FASTEST IMPLANT UNDER A RESIST TEMPERATURE LIMIT: FROM TWO READINGS TO A TIME

A wafer masked with thick resist is to receive 3 × 10¹⁵ P⁺ ions per cm² at 500 keV. The resist may warm by at most M = 70 K above the platen. How short can the implant be?

The data below were made for this exercise. A test beam of constant heat flux q_p = 0.5 W/cm² is switched on with the wafer at platen temperature. The rise θ is read twice, rounded to the nearest 0.1 K:

θ₁ = 27.4 K at Δ = 10 s
θ₂ = 39.8 K at 2Δ = 20 s

For the implant itself, the flux q can be set anywhere from 0 to q_m = 1.2 W/cm². Fluxes and times are taken as free of error.

THE MODEL

Wafer and resist share one uniform temperature, all the ions' kinetic energy becomes heat in them, and heat leaves to a platen at fixed temperature:

C dθ/dt = q − hθ, θ(0) = 0.

Here C is the heat capacity per area and h the cooling coefficient, both constant and both unknown.

STEP 1. FIND h AND C

Pause: which combination of the readings removes h?

At constant flux, θ(t) = (q_p/h)(1 − e^(−t/τ)), with τ = C/h. Put x = e^(−Δ/τ). Then θ₂/θ₁ = (1 − x²)/(1 − x) = 1 + x, so the ratio gives x alone:

x = θ₂/θ₁ − 1 = 0.453
τ = Δ/L, with L = −ln x, so τ = 12.6 s

With D = 2θ₁ − θ₂ = θ₁(1 − x), the first reading gives

h = q_p(1 − x)/θ₁ = q_p D/θ₁² = 0.00999 W/(cm² K)
C = hτ = 0.126 J/(cm² K)

STEP 2. FIND THE FASTEST SCHEDULE

Pause: should the beam start gently or at full flux?

Integrating the heat balance gives the energy delivered by time t:

∫₀ᵗ q dt′ = Cθ(t) + h ∫₀ᵗ θ dt′.

Both terms grow with θ, so a hotter history delivers more. Since q ≤ q_m, no schedule can exceed θ = (q_m/h)(1 − e^(−t/τ)), nor may it exceed M. Full flux until θ = M, then the holding flux hM, follows the lower of these two bounds at every moment. It therefore delivers the most energy by every time t, and reaches any required energy first.

The holding flux is hM = 0.699 W/cm², below q_m. With a = hM/q_m and u = −ln(1 − a), the limit is reached at

t₁ = τu = 11.0 s.

The fastest schedule climbs along the full-flux curve until t₁ and then stays at the limit M, while applying the holding flux from the start only approaches M slowly from below. The curves show the temperature rise θ against time for q_m = 1.2 W/cm² and M = 70 K, with h and C from Step 1.

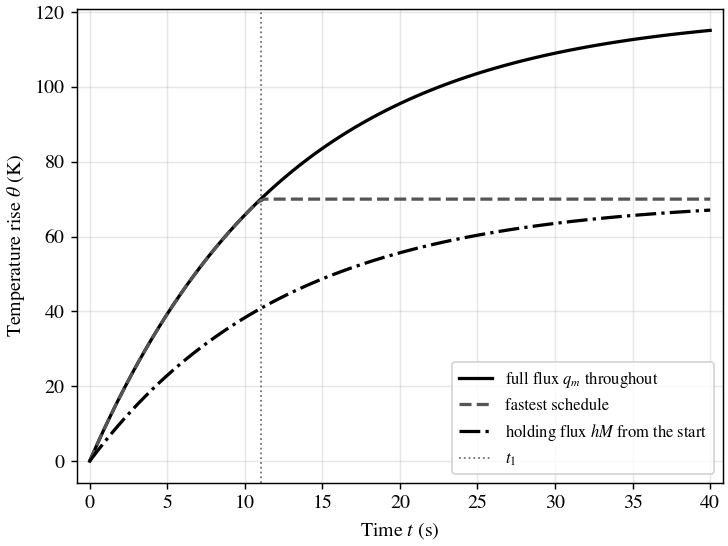

The required energy per area is dose times ion energy, Q = 240 J/cm². If Q ≤ q_m t₁, the time would be Q/q_m. Here q_m t₁ = 13.2 J/cm² is less than Q, so

t_min = t₁ + (Q − q_m t₁)/(hM) = 335.8 s.

STEP 3. CARRY THE ERRORS THROUGH

Let the readings be off by δ₁ and δ₂, each at most 0.05 K in size.

Pause: which hurts more, equal errors or opposite ones?

To first order, differentiating the formulas of Step 1 gives

δh/h = (2x δ₁ − δ₂)/D
δτ/τ = [δ₂ − (1 + x)δ₁]/(θ₁xL)
δC/C = δh/h + δτ/τ

Taking the worst signs for each parameter separately, h is uncertain by 0.64 % and C by 0.61 %.

For the time, first rewrite

t_min = Q/(hM) − τg, with g = (1 − a)u/a.

Because du/da = 1/(1 − a), we have a dg/da = 1 − u/a. Also δa/a = δh/h. Hence

δt_min = −K δh/h − G δτ/τ,
K = Q/(hM) + τ(1 − u/a), G = τg.

Inserting the reading errors gives δt_min = S₁δ₁ + S₂δ₂, where

S₁ = −2xK/D + G(1 + x)/(θ₁xL) = −19.2 s/K
S₂ = K/D − G/(θ₁xL) = 21.7 s/K

The signs differ, so opposite errors add while equal errors partly cancel. If both readings are off by +0.05 K, t_min shifts by 0.12 s. With opposite errors of that size, the shift reaches

(|S₁| + |S₂|) × 0.05 K = 2.0 s.

Check this without linearising. Lowering θ₁ and raising θ₂ by 0.05 K gives 337.8 s; the reverse changes give 333.8 s. Half their difference is 2.0 s.

RESULT

t_min = 335.8 ± 2.0 s, where the margin is the first-order bound from rounding the two readings. The schedule is 1.2 W/cm² for 11.0 s, then 0.699 W/cm² until the dose is complete.